\section*{Planck and etendue bound for a lithium line source}

A plasma whose level populations are thermal, with no temperature above $T$, cannot send out more radiance at any wavelength than a black body at $T$. An optical system accepts rays from a limited range of positions and directions, measured by its etendue $G$. Together these two facts cap the power that enters the system. For a source that emits in one spectral line narrower than the optical window and lying inside it, the width that counts is the width of the filled line, not that of the window.

\subsection*{Conventions}

\begin{itemize}
\item Temperatures are quoted as energies $k_\mathrm{B}T$. Spectral radiance $L_\lambda$ is power per projected area, per solid angle and per wavelength interval, summed over both polarisations.
\item The etendue is $G=\iint \cos\theta\,\mathrm{d}A\,\mathrm{d}\Omega$, taken in vacuum over all rays that the system accepts at its entrance. The steradian counts as a pure number in the algebra and is kept in the units as a label.
\item ``In band'' means inside a wavelength window of full width $w_\mathrm{B}$ centred on $\lambda_0$.
\item A line is ``filled'' over a width $w_\mathrm{L}$ if its radiance may reach the Planck value there. In this model the plasma emits nothing elsewhere in the window.
\end{itemize}

\subsection*{Problem}

A pulsed lithium plasma has thermal populations with $k_\mathrm{B}T=15\,\mathrm{eV}$ as its highest temperature. It radiates in band through the $2\to1$ line of $\mathrm{Li}^{2+}$ alone. The data are:

\begin{center}
\begin{tabular}{lll}
Quantity & Symbol & Value \\ \hline
Centre of line and window & $\lambda_0$ & $13.5\,\mathrm{nm}$ \\
Full width of the window & $w_\mathrm{B}$ & $0.27\,\mathrm{nm}$ \\
Filled width of the line (assumed) & $w_\mathrm{L}$ & $0.02\,\mathrm{nm}$ \\
Accepted etendue & $G$ & $1\,\mathrm{mm^2\,sr}$ \\
Emission time per pulse & $t_\mathrm{p}$ & $100\,\mathrm{ns}$ \\
Pulse rate & $f$ & $10000\,\mathrm{s^{-1}}$ \\
Required average in-band power & $P_*$ & $100\,\mathrm{W}$
\end{tabular}
\end{center}

\begin{enumerate}
\item[(a)] Derive the upper bound on the in-band power during emission, and evaluate it for the line.
\item[(b)] Find the bound on the average power. Can the source meet $P_*$?
\item[(c)] What answer would result if the window width were used in place of the line width?
\item[(d)] Find the smallest duty factor that the bound allows for $P_*$ at the given temperature, and the smallest temperature that it allows at the given duty factor.
\end{enumerate}

The filled width is an assumed parameter, so the powers, the duty factor and the temperature found below are results of this model source.

\subsection*{Solution}

\paragraph{Where the line lies.} For a hydrogen-like ion with a fixed point nucleus and no relativistic corrections, the levels are $E_n=-Z^2\,\mathrm{Ry}/n^2$. With $Z=3$ the $2\to1$ photon has the wavelength
\begin{equation}
\lambda_{21}=\frac{hc}{9\,\mathrm{Ry}\left(1-\tfrac14\right)}=\frac{4hc}{27\,\mathrm{Ry}}=13.50\,\mathrm{nm},
\end{equation}
which falls inside the window.

\paragraph{Step 1: photons along a ray.} Let $n$ be the mean number of photons per mode at wavelength $\lambda$. Let $N_\mathrm{u}$ and $N_\mathrm{l}$ be the populations per quantum state of the upper and lower states that such a photon connects. Absorption is proportional to $N_\mathrm{l}n$, and stimulated plus spontaneous emission is proportional to $N_\mathrm{u}(1+n)$, with the same coefficient $K>0$. If these are the processes that change $n$, then along the path $s$
\begin{equation}
\frac{\mathrm{d}n}{\mathrm{d}s}=K\left[N_\mathrm{u}(1+n)-N_\mathrm{l}n\right].
\end{equation}
Thermal populations at the local temperature $T'$ obey $N_\mathrm{u}/N_\mathrm{l}=e^{-x'}$ with $x'=hc/(\lambda k_\mathrm{B}T')$. Inserting this ratio and collecting the terms in $n$ gives
\begin{equation}
\frac{\mathrm{d}n}{\mathrm{d}s}=KN_\mathrm{l}\left(1-e^{-x'}\right)\left[n_\mathrm{eq}(T')-n\right],
\qquad
n_\mathrm{eq}(T')=\frac{1}{e^{x'}-1}.
\end{equation}
The factor in front of the square bracket is positive. It is the net absorption per length, so it defines the optical depth through $\mathrm{d}\tau=KN_\mathrm{l}(1-e^{-x'})\,\mathrm{d}s$, and
\begin{equation}
\frac{\mathrm{d}n}{\mathrm{d}\tau}=n_\mathrm{eq}(T')-n.
\end{equation}

\paragraph{Step 2: the cap on the occupation.} No radiation enters the plasma from behind, so $n=0$ at $\tau=0$. At the front face, where $\tau=\tau_1$, the solution is
\begin{equation}
n(\tau_1)=\int_0^{\tau_1} n_\mathrm{eq}\bigl(T'(\tau)\bigr)\,e^{-(\tau_1-\tau)}\,\mathrm{d}\tau .
\end{equation}
The function $n_\mathrm{eq}$ rises with temperature, because
\begin{equation}
\frac{\mathrm{d}n_\mathrm{eq}}{\mathrm{d}T'}=\frac{x'}{T'}\,\frac{e^{x'}}{(e^{x'}-1)^2}>0 .
\end{equation}
Since $T'\le T$ everywhere, $n_\mathrm{eq}(T)$ can be put in place of $n_\mathrm{eq}(T')$ as an upper estimate and taken out of the integral:
\begin{equation}
n(\tau_1)\le n_\mathrm{eq}(T)\left(1-e^{-\tau_1}\right)\le n_\mathrm{eq}(T).
\end{equation}
Cold layers and finite optical depth therefore cannot lift the output above the cap. A uniform plasma at $T$ approaches the cap as $\tau_1\to\infty$.

\paragraph{Step 3: from occupation to radiance.} A photon has momentum $p=h/\lambda$. Per volume and solid angle there are $2p^2\,\mathrm{d}p/h^3$ modes, where the 2 counts the polarisations. With $|\mathrm{d}p/\mathrm{d}\lambda|=h/\lambda^2$ this becomes $2/\lambda^4$ modes per volume, solid angle and wavelength interval. Each photon carries the energy $hc/\lambda$ at speed $c$, so
\begin{equation}
L_\lambda=\frac{2}{\lambda^4}\,\frac{hc}{\lambda}\,c\,n=\frac{2hc^2}{\lambda^5}\,n
\;\le\; B_\lambda(T)=\frac{2hc^2}{\lambda^5}\,\frac{1}{e^{hc/(\lambda k_\mathrm{B}T)}-1}.
\end{equation}
The prefactor has the unit $\mathrm{J\,s\,(m/s)^2/m^5}=\mathrm{W\,m^{-2}\,m^{-1}}$, as a spectral radiance should. As a check on the factor 2, the integral of $\pi B_\lambda$ over all wavelengths gives $\sigma T^4$, the Stefan--Boltzmann law.

\paragraph{Step 4: from radiance to power.} In the vacuum between plasma and entrance nothing absorbs or emits, so $n$ stays constant along each ray. Rays that miss the plasma carry nothing. The power per wavelength interval that enters the system is then
\begin{equation}
P_\lambda=\iint L_\lambda\cos\theta\,\mathrm{d}A\,\mathrm{d}\Omega\le G\,B_\lambda(T).
\end{equation}
Integration over the filled part of the window gives the bound during emission:
\begin{equation}
P\le G\int_{\lambda_0-w_\mathrm{L}/2}^{\lambda_0+w_\mathrm{L}/2}B_\lambda(T)\,\mathrm{d}\lambda .
\end{equation}
For a narrow line the integral is replaced by the central value times the width:
\begin{equation}
P_\mathrm{L}=G\,B_{\lambda_0}(T)\,w_\mathrm{L}.
\end{equation}
For the present data, numerical integration gives a value slightly below this product. The product is therefore itself a valid upper bound here, and it is used from now on.

The etendue also sets a minimum size for the source. A flat face of area $A$, accepted within a cone of half-angle $\theta_\mathrm{m}$ about its normal, has
\begin{equation}
G=2\pi A\int_0^{\theta_\mathrm{m}}\cos\theta\sin\theta\,\mathrm{d}\theta=\pi A\sin^2\theta_\mathrm{m}.
\end{equation}
To fill the given $G$, such a face needs at least $A=G/\pi=0.318\,\mathrm{mm^2}$. A smaller face leaves part of $G$ dark, and the bound still holds.

\paragraph{(a) Power during emission.} The photon energy at the line centre and its ratio to the thermal energy are
\begin{equation}
\frac{hc}{\lambda_0}=91.8\,\mathrm{eV},
\qquad
x_0=\frac{91.8\,\mathrm{eV}}{15\,\mathrm{eV}}=6.12.
\end{equation}
The cap on the occupation is $n_\mathrm{eq}=1/(e^{x_0}-1)=0.00220$. The prefactor of the radiance is
\begin{equation}
C=\frac{2hc^2}{\lambda_0^5}=2.66 \times 10^{8}\,\mathrm{W\,mm^{-2}\,sr^{-1}\,nm^{-1}},
\end{equation}
so the Planck radiance at the line centre is
\begin{equation}
B_{\lambda_0}=C\,n_\mathrm{eq}=5.84 \times 10^{5}\,\mathrm{W\,mm^{-2}\,sr^{-1}\,nm^{-1}}.
\end{equation}
Multiplication by the etendue removes $\mathrm{mm^2\,sr}$, and multiplication by the line width removes $\mathrm{nm}$:
\begin{equation}
P_\mathrm{L}=(1\,\mathrm{mm^2\,sr})\,B_{\lambda_0}\,(0.02\,\mathrm{nm})=11.7\,\mathrm{kW}.
\end{equation}

\paragraph{(b) Average power.} The plasma emits for a time $t_\mathrm{p}$ in each period $1/f$ and is dark otherwise. Its duty factor is
\begin{equation}
D=f\,t_\mathrm{p}=(10000\,\mathrm{s^{-1}})(100\,\mathrm{ns})=0.00100.
\end{equation}
At every moment of emission the power is at most $P_\mathrm{L}$, whatever the pulse shape. The average over a period therefore obeys
\begin{equation}
\langle P\rangle\le D\,P_\mathrm{L}=11.7\,\mathrm{W}.
\end{equation}
This lies below $P_*=100\,\mathrm{W}$. The source cannot meet the requirement with these data, however much drive power it receives, as long as its temperature, filled width and duty factor stay as given.

\paragraph{(c) The wrong width.} With $w_\mathrm{B}$ in place of $w_\mathrm{L}$, the same product gives
\begin{equation}
D\,G\,B_{\lambda_0}\,w_\mathrm{B}=158\,\mathrm{W}.
\end{equation}
This exceeds $P_*$ and would wrongly pass the source. It is the bound for a plasma that fills the whole window. For the line source it is too generous by the factor $w_\mathrm{B}/w_\mathrm{L}=13.5$.

\paragraph{(d) What the requirement demands.} At the given temperature, $D\,P_\mathrm{L}\ge P_*$ requires
\begin{equation}
D\ge\frac{P_*}{P_\mathrm{L}}=\frac{100\,\mathrm{W}}{1.17 \times 10^{4}\,\mathrm{W}}=0.00857.
\end{equation}
At the given emission time per pulse, this means a pulse rate of at least $8.57 \times 10^{4}\,\mathrm{s^{-1}}$.

If the duty factor is kept and the temperature is raised, the condition reads
\begin{equation}
\frac{D\,G\,w_\mathrm{L}\,C}{e^{hc/(\lambda_0k_\mathrm{B}T)}-1}\ge P_* .
\end{equation}
The numerator is the average power at one photon per mode, $5310\,\mathrm{W}$. Solving for the exponential, taking the logarithm and inverting gives
\begin{equation}
k_\mathrm{B}T\ge\frac{hc/\lambda_0}{\ln\!\left(1+D\,G\,w_\mathrm{L}\,C/P_*\right)}=23.0\,\mathrm{eV}.
\end{equation}
The argument of the logarithm is a power divided by a power, so it is a pure number, and the result has the unit of the photon energy. At this temperature, too, the integral over the line lies below the product, so the product remains a valid bound.

Both conditions are necessary. They become sufficient if the plasma also fills the accepted etendue and reaches the Planck radiance across $w_\mathrm{L}$ throughout each pulse, up to the small difference between product and integral.

The plot below shows the product $D\,G\,B_{\lambda_0}w$ against $k_\mathrm{B}T$ for the line width $w_\mathrm{L}=0.02\,\mathrm{nm}$ and the window width $w_\mathrm{B}=0.27\,\mathrm{nm}$, with $G=1\,\mathrm{mm^2\,sr}$ and $D=0.00100$ held fixed. At the given $15\,\mathrm{eV}$ the required power $P_*$ lies between the two curves, so the choice of width decides the verdict. The curve for the line reaches $P_*$ only at $23.0\,\mathrm{eV}$.

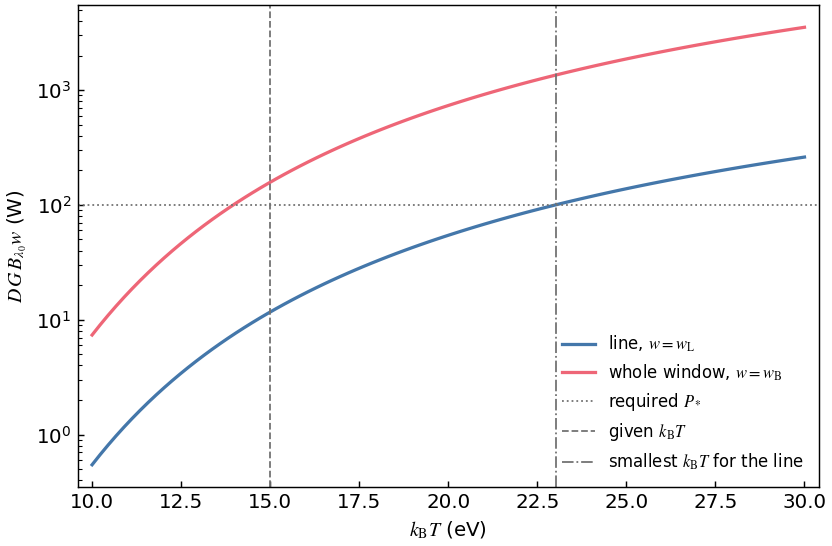

\subsection*{Results}

\begin{center}
\begin{tabular}{ll}
Quantity & Value \\ \hline
Bound during emission, line alone & $11.7\,\mathrm{kW}$ \\
Bound on the average, line alone & $11.7\,\mathrm{W}$ \\
Bound on the average, whole window filled & $158\,\mathrm{W}$ \\
Smallest duty factor for $P_*$ at $15\,\mathrm{eV}$ & $0.00857$ \\
Smallest $k_\mathrm{B}T$ for $P_*$ at the given duty factor & $23.0\,\mathrm{eV}$
\end{tabular}
\end{center}